# Order parameters $P_2$ and $P_4$ from polarised Raman intensities

## Problem and premises

A model fibre consists of straight, rigid single-wall carbon nanotubes. The fibre axis, or director, is $z$, and the axis of one tube is $\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. With $u=\cos\theta$, the order parameters are the averages over all tubes of two Legendre polynomials:

$$P_\ell=\langle p_\ell(u)\rangle,\qquad p_2=\tfrac12(3u^2-1),\qquad p_4=\tfrac18(35u^4-30u^2+3).$$

Find the polarised intensities of the G band, obtain $P_2$ and $P_4$ from two depolarisation ratios, and determine what an isotropic sample reveals about the Raman tensor.

The premises are as follows.

1. The order is uniaxial: at each $\theta$, the azimuth $\varphi$ is uniformly distributed.
2. The G band of every tube is assigned the same real, symmetric Raman tensor, with principal value $\alpha_\parallel$ along $\mathbf n$ and $\alpha_\perp\ne\alpha_\parallel$ across it. This is an assumption of the model.
3. The tubes scatter independently, so their intensities add.
4. The incident and scattered waves are plane waves that keep their polarisation in the sample. The exciting field strength and the detection efficiency are the same for all polarisations.

Dividing the tensor by $\gamma=\alpha_\parallel-\alpha_\perp$ leaves one shape parameter $s$:

$$a_{ij}=\frac{\alpha_{ij}}{\gamma}=s\,\delta_{ij}+n_in_j-\tfrac13\delta_{ij},\qquad s=\frac{\alpha_\parallel+2\alpha_\perp}{3\gamma}. \tag{1}$$

Hence $\alpha_\perp/\alpha_\parallel=(3s-1)/(3s+2)$, and a tensor with a single component along the tube has $s=1/3$.

For incident polarisation $i$ and analysed polarisation $j$, the intensity is $I_{ij}=KJ_{ij}$, with $J_{ij}=\langle a_{ij}^2\rangle$ and a common constant $K$. Backscattering along $y$ gives $I_{zz}$, $I_{xx}$ and $I_{zx}=I_{xz}$, all taken to be nonzero. Backscattering along $z$ gives $I_{xy}$. The two depolarisation ratios are

$$R_1=\frac{I_{zx}}{I_{zz}},\qquad R_2=\frac{I_{xz}}{I_{xx}}.$$

## Results to be derived

**Single component.** For $s=1/3$,

$$\begin{aligned}
J_{zz}&=\tfrac15+\tfrac47P_2+\tfrac8{35}P_4, &\qquad J_{zx}&=\tfrac1{15}+\tfrac1{21}P_2-\tfrac4{35}P_4,\\
J_{xx}&=\tfrac15-\tfrac27P_2+\tfrac3{35}P_4, &\qquad J_{xy}&=\tfrac1{15}-\tfrac2{21}P_2+\tfrac1{35}P_4,
\end{aligned} \tag{2}$$

and

$$P_2=\frac{3R_2+3R_1R_2-4R_1}{3R_2+12R_1R_2+8R_1},\qquad P_4=\frac{3\,(R_2-6R_1R_2+R_1)}{3R_2+12R_1R_2+8R_1}. \tag{3}$$

**General axial tensor.** $J_{zx}$ and $J_{xy}$ remain as in (2), while

$$J_{zz}=A+2BP_2+\tfrac8{35}P_4,\qquad J_{xx}=A-BP_2+\tfrac3{35}P_4, \tag{4}$$

with $A=s^2+\tfrac4{45}$ and $B=\tfrac23s+\tfrac4{63}$. Provided that $\Delta=72s^3+9s^2+12s+\tfrac43$ is nonzero, the order parameters follow from

$$D\begin{pmatrix}1\\P_2\\P_4\end{pmatrix}=N\begin{pmatrix}R_2\\R_1R_2\\R_1\end{pmatrix}, \tag{5}$$

where the first row defines $D$ and

$$N=\begin{pmatrix}24s+1&84s+8&48s+8\\36s^2+5&45s^2+4&-(36s^2+8)\\15s^2+14s+\frac83&-(45s^2+4)(14s+\frac43)&\frac43+28s-15s^2\end{pmatrix}.$$

**Isotropic sample.** Its depolarisation ratio $\rho=I_{zx}/I_{zz}$ fixes the shape up to the sign of $s$:

$$\rho=\frac{3}{45s^2+4},\qquad s=\pm\sqrt{\frac{3-4\rho}{45\rho}}. \tag{6}$$

## Derivation 1: direction cosines

**Step 1. Average over the azimuth.** Put $b=s-\tfrac13$ and $v=1-u^2$. The elements of (1) are

$$a_{zz}=b+u^2,\quad a_{zx}=u\sqrt v\cos\varphi,\quad a_{xx}=b+v\cos^2\varphi,\quad a_{xy}=v\cos\varphi\sin\varphi.$$

By premise 1, the averages of $\cos^2\varphi$, $\cos^4\varphi$ and $\cos^2\varphi\sin^2\varphi$ at fixed $\theta$ are $1/2$, $3/8$ and $1/8$. Squaring and averaging gives

$$\begin{aligned}
J_{zz}&=b^2+2b\langle u^2\rangle+\langle u^4\rangle, &\qquad J_{zx}&=\tfrac12\langle u^2v\rangle,\\
J_{xx}&=b^2+b\langle v\rangle+\tfrac38\langle v^2\rangle, &\qquad J_{xy}&=\tfrac18\langle v^2\rangle.
\end{aligned} \tag{7}$$

**Step 2. Replace powers by Legendre polynomials.** Solving the definitions of $p_2$ and $p_4$ for $u^2$ and $u^4$ and averaging gives

$$\langle u^2\rangle=\tfrac13+\tfrac23P_2,\qquad \langle u^4\rangle=\tfrac15+\tfrac47P_2+\tfrac8{35}P_4. \tag{8}$$

Since $u^2v=u^2-u^4$ and $v^2=1-2u^2+u^4$,

$$\langle u^2v\rangle=\tfrac2{15}+\tfrac2{21}P_2-\tfrac8{35}P_4,\qquad \langle v^2\rangle=\tfrac8{15}-\tfrac{16}{21}P_2+\tfrac8{35}P_4.$$

For $b=0$, substitution in (7) gives the four expressions (2).

For $b\neq0$, $J_{zz}$ gains $b^2+\tfrac23b+\tfrac43bP_2$ and $J_{xx}$ gains $b^2+\tfrac23b-\tfrac23bP_2$. Because $b^2+\tfrac23b+\tfrac15=A$ and $\tfrac23b+\tfrac27=B$, the result is (4).

**Step 3. Invert for a single component.** Use $u^2+v=1$ to write $1$, $p_2$ and $p_4$ as homogeneous quadratics in $u^2$ and $v$:

$$1=u^4+2u^2v+v^2,\qquad p_2=u^4+\tfrac12u^2v-\tfrac12v^2,\qquad p_4=u^4-3u^2v+\tfrac38v^2.$$

For $b=0$, (7) states that $\langle u^4\rangle=J_{zz}$, $\langle u^2v\rangle=2J_{zx}$ and $\langle v^2\rangle=\tfrac83J_{xx}$. Averaging the three identities therefore gives

$$\begin{aligned}
1&=J_{zz}+4J_{zx}+\tfrac83J_{xx},\\
P_2&=J_{zz}+J_{zx}-\tfrac43J_{xx},\\
P_4&=J_{zz}-6J_{zx}+J_{xx}.
\end{aligned} \tag{9}$$

Divide the second and third lines by the first. The definitions of the ratios imply $J_{zz}:J_{zx}:J_{xx}=R_2:R_1R_2:R_1$, and (3) follows.

**Step 4. Invert for general $s$.** Equations (2) and (4) form the linear system

$$\begin{pmatrix}J_{zz}\\J_{zx}\\J_{xx}\end{pmatrix}=\begin{pmatrix}A&2B&\frac8{35}\\\frac1{15}&\frac1{21}&-\frac4{35}\\A&-B&\frac3{35}\end{pmatrix}\begin{pmatrix}1\\P_2\\P_4\end{pmatrix}.$$

Its determinant is $-\tfrac{12}{35}AB-\tfrac1{147}A-\tfrac2{75}B=-\Delta/315$, and its adjugate is $-N/315$. The inverse matrix is thus $N/\Delta$. Applying it and multiplying by $\Delta R_1R_2/J_{zx}$ gives (5), with $D=\Delta R_1R_2/J_{zx}$.

**Step 5. Isotropic sample.** Here $u$ is uniform on $[-1,1]$, so $\langle u^2\rangle=1/3$ and $\langle u^4\rangle=1/5$. Then (7) gives $J_{zx}=\tfrac12(\tfrac13-\tfrac15)$ and $J_{zz}=A$. Their ratio is $\rho$ as stated in (6).

## Derivation 2: irreducible spherical tensors

**Step 1. Separate the ranks.** Write $a_{ij}=s\,\delta_{ij}+T_{ij}$. The first term has rank 0 and is unchanged by rotation. The traceless symmetric tensor $T$ has rank 2, with spherical components

$$T_0=\sqrt{\tfrac32}\,T_{zz},\qquad T_{\pm1}=\mp(T_{zx}\pm iT_{zy}),\qquad T_{\pm2}=\tfrac12(T_{xx}-T_{yy})\pm iT_{xy}.$$

Solving for the Cartesian elements gives

$$\begin{aligned}
a_{zz}&=s+\sqrt{\tfrac23}\,T_0, &\qquad a_{zx}&=\tfrac12(T_{-1}-T_1),\\
a_{xx}&=s-\tfrac1{\sqrt6}T_0+\tfrac12(T_2+T_{-2}), &\qquad a_{xy}&=\tfrac1{2i}(T_2-T_{-2}).
\end{aligned} \tag{10}$$

**Step 2. Rotate from the tube frame.** In the tube frame $T=\mathrm{diag}(-\tfrac13,-\tfrac13,\tfrac23)$, so the $m=0$ component is $\sqrt{2/3}$ and the other four vanish. The rotation law for a rank-2 tensor then gives the laboratory components

$$T_m=\sqrt{\tfrac23}\,C_{2m}(\theta,\varphi),\qquad C_{\ell m}=\sqrt{\frac{4\pi}{2\ell+1}}\,Y_{\ell m}.$$

The spherical harmonics carry the Condon–Shortley phase, so $C_{\ell m}^*=(-1)^mC_{\ell,-m}$ and $C_{\ell0}=p_\ell$.

**Step 3. Apply the symmetry of the sample.** A rotation through $\chi$ about $z$ multiplies $T_m$ by $e^{im\chi}$, and by premise 1 it leaves every average unchanged. Therefore

$$\langle T_m\rangle=\sqrt{\tfrac23}\,P_2\,\delta_{m0},\qquad \langle T_mT_{m'}^*\rangle=\tfrac23W_m\,\delta_{mm'},$$

where $W_m=\langle|C_{2m}|^2\rangle=W_{-m}$. The averaged squared moduli of (10) become

$$\begin{aligned}
J_{zz}&=s^2+\tfrac43sP_2+\tfrac49W_0, &\qquad J_{zx}&=\tfrac13W_1,\\
J_{xx}&=s^2-\tfrac23sP_2+\tfrac19W_0+\tfrac13W_2, &\qquad J_{xy}&=\tfrac13W_2.
\end{aligned} \tag{11}$$

**Step 4. Couple the two harmonics.** Let $g_{Lm}=\langle2\,m;2\,{-m}|L\,0\rangle$ be a Clebsch–Gordan coefficient. The product rule for spherical harmonics gives

$$W_m=(-1)^m\sum_{L}g_{L0}\,g_{Lm}\,P_L,\qquad P_0=1. \tag{12}$$

The triangle rule restricts $L$ to $0,\dots,4$, and $g_{L0}$ vanishes for odd $L$. For even $L$, $g_{L,-m}=g_{Lm}$, with these values:

| | $m=0$ | $m=1$ | $m=2$ |
|---|---|---|---|
| $L=0$ | $1/\sqrt5$ | $-1/\sqrt5$ | $1/\sqrt5$ |
| $L=2$ | $-2/\sqrt{14}$ | $1/\sqrt{14}$ | $2/\sqrt{14}$ |
| $L=4$ | $6/\sqrt{70}$ | $4/\sqrt{70}$ | $1/\sqrt{70}$ |

Thus

$$\begin{aligned}
W_0&=\tfrac15+\tfrac27P_2+\tfrac{18}{35}P_4,\\
W_1&=\tfrac15+\tfrac17P_2-\tfrac{12}{35}P_4,\\
W_2&=\tfrac15-\tfrac27P_2+\tfrac3{35}P_4.
\end{aligned}$$

Inserting these in (11) gives (4) and the two crossed intensities of (2). Setting $s=1/3$ gives the other two.

**Step 5. Invert by orthogonality.** The relation $\sum_m g_{Lm}g_{L'm}=\delta_{LL'}$ turns (12) into $P_L=\sum_m(-1)^mg_{Lm}W_m/g_{L0}$, that is,

$$1=W_0+2W_1+2W_2,\qquad P_2=W_0+W_1-2W_2,\qquad P_4=W_0-\tfrac43W_1+\tfrac13W_2. \tag{13}$$

It remains to find the $W_m$ from the intensities. One is immediate: $W_1=3J_{zx}$. In (11), multiply $s^2$ by the first sum of (13), replace $P_2$ by the second, and move $W_1$ to the left:

$$\begin{aligned}
X&\equiv J_{zz}-(6s^2+4s)J_{zx}=(s+\tfrac23)^2W_0+(2s^2-\tfrac83s)W_2,\\
Y&\equiv J_{xx}-(6s^2-2s)J_{zx}=(s-\tfrac13)^2W_0+(2s^2+\tfrac43s+\tfrac13)W_2.
\end{aligned}$$

This pair has determinant $\Delta/9$, and its solution is

$$\Delta\,W_0=(18s^2+12s+3)X-(18s^2-24s)Y,\qquad \Delta\,W_2=(3s+2)^2Y-(3s-1)^2X.$$

Substitute in (13) and collect the coefficients of $J_{zz}$, $J_{zx}$ and $J_{xx}$. They are the rows of $N/\Delta$, and multiplication by $\Delta R_1R_2/J_{zx}$ gives (5).

For $s=1/3$, $\Delta=9$, $W_2=J_{xx}$ and $W_0=J_{zz}-2J_{zx}+\tfrac23J_{xx}$. The three sums (13) then take the form (9), and their quotients are (3).

**Step 6. Isotropic sample.** Orthonormality of the spherical harmonics gives $W_m=1/5$ for every $m$, and $\langle T_0\rangle=0$. From (11), $J_{zz}=s^2+\tfrac49W_0$ and $J_{zx}=\tfrac13W_1$, whose ratio gives (6). The sign of $s$ is lost because it enters (11) through the cross term between ranks 0 and 2, whose isotropic average is zero.

## What each route assumes

**Both routes** rest on premises 1–4. Neither assumes a functional form for the distribution in $\theta$. Neither needs equal populations of $\mathbf n$ and $-\mathbf n$, since (1) is even in $\mathbf n$.

**Route 1** uses premise 2 to write the tensor in terms of the single vector $\mathbf n$. It uses premise 1 through three azimuthal averages, which hold whenever $\cos2\varphi$ and $\cos4\varphi$ average to zero at each $\theta$. Its tools are elementary integration and linear algebra. The expansion ends at $P_4$ because $a_{ij}^2$ is a polynomial of degree four in $\mathbf n$.

**Route 2** takes as known the rotation law, the product rule and the orthogonality of the Clebsch–Gordan coefficients. The symmetry of the tensor removes rank 1, and its axial shape removes the tube-frame components with $m\ne0$. For step 3 it suffices that $\langle C_{LM}\rangle=0$ for $M\ne0$ at $L=2$ and $4$. The expansion ends at $P_4$ by the triangle rule.

**A real tensor** is assumed in both. For complex $s$, with $J_{ij}=\langle|a_{ij}|^2\rangle$, the terms $s^2$ and $sP_2$ in (11) become $|s|^2$ and $P_2\,\mathrm{Re}\,s$. The isotropic ratio then fixes $|s|$ and leaves the phase undetermined.

**The inversion** needs three further conditions.

- The ratios must be independent. For a single component, (2) gives $I_{xy}/I_{xx}=1/3$ for every distribution, so this ratio cannot replace $R_1$ or $R_2$.
- $\Delta$ must be nonzero. Its derivative $216s^2+18s+12$ is positive for all real $s$, so $\Delta$ has a single real zero, at $s$ = −0.112. Every tensor with $s>0$ meets the condition.
- The isotropic sample must have the same tensor as the fibre, and the sign of $s$ must be decided separately. For example, $\rho=1/3$ allows both $\alpha_\perp/\alpha_\parallel=0$ and $\alpha_\perp/\alpha_\parallel=-2$.

A sign can be rejected if it leads to impossible moments. Since $0\le u^2\le1$ and a variance is non-negative, $\langle u^2\rangle^2\le\langle u^4\rangle\le\langle u^2\rangle$. With (8), this requires

$$-\tfrac12\le P_2\le1,\qquad \frac{35P_2^2-10P_2-7}{18}\le P_4\le\frac{5P_2+7}{12}. \tag{14}$$

## Numerical application

Take the made-up G-band readings $R_1$ = 0.1 and $R_2$ = 0.8 for the model fibre. The first row below assumes a single component and uses (3). The other two use (5) and (6), with a made-up isotropic reading $\rho$ = 0.25.

| Tensor | $s$ | $\alpha_\perp/\alpha_\parallel$ | $P_2$ | $P_4$ |
|---|---|---|---|---|
| Single component | $1/3$ | $0$ | 0.538 | 0.303 |
| Axial, positive root | 0.422 | 0.0811 | 0.569 | 0.203 |
| Axial, negative root | −0.422 | −3.08 | −0.807 | −0.244 |

The first two rows satisfy (14). The negative root gives $P_2<-1/2$ and is rejected, and the single-component tensor would require $\rho=1/3$. The three readings therefore fix the model's order parameters as $P_2$ = 0.569 and $P_4$ = 0.203, and they predict $I_{xy}/I_{xx}$ = 0.208. Applying (3) to these readings would make $P_2$ too small by 5.3% and $P_4$ too large by 49%.

The order parameters of the axial tensor, from (5) and the positive root of (6), are compared with the single-component values (3) as the isotropic ratio $\rho$ varies at fixed $R_1$ = 0.1 and $R_2$ = 0.8. The two treatments agree at $\rho=1/3$, where $\alpha_\perp=0$. Away from this point $P_2$ changes little, whereas $P_4$ falls steeply with decreasing $\rho$, so the shape of the tensor matters mainly for $P_4$.

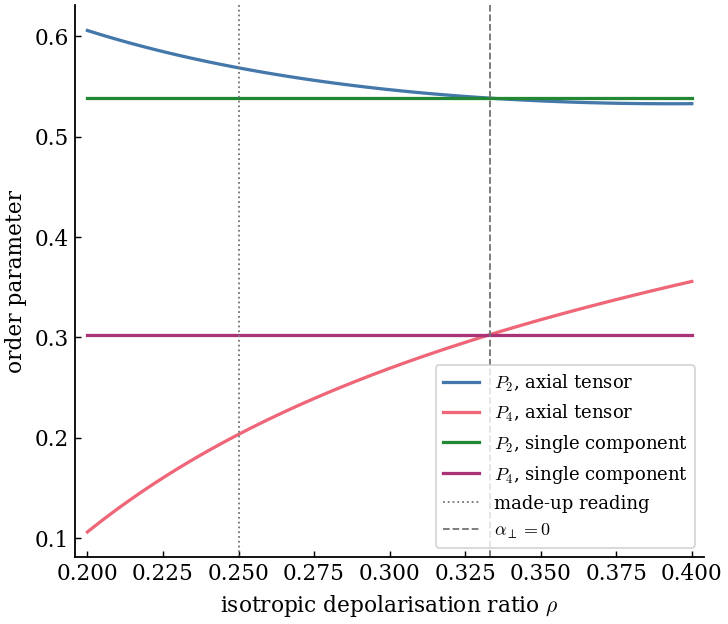

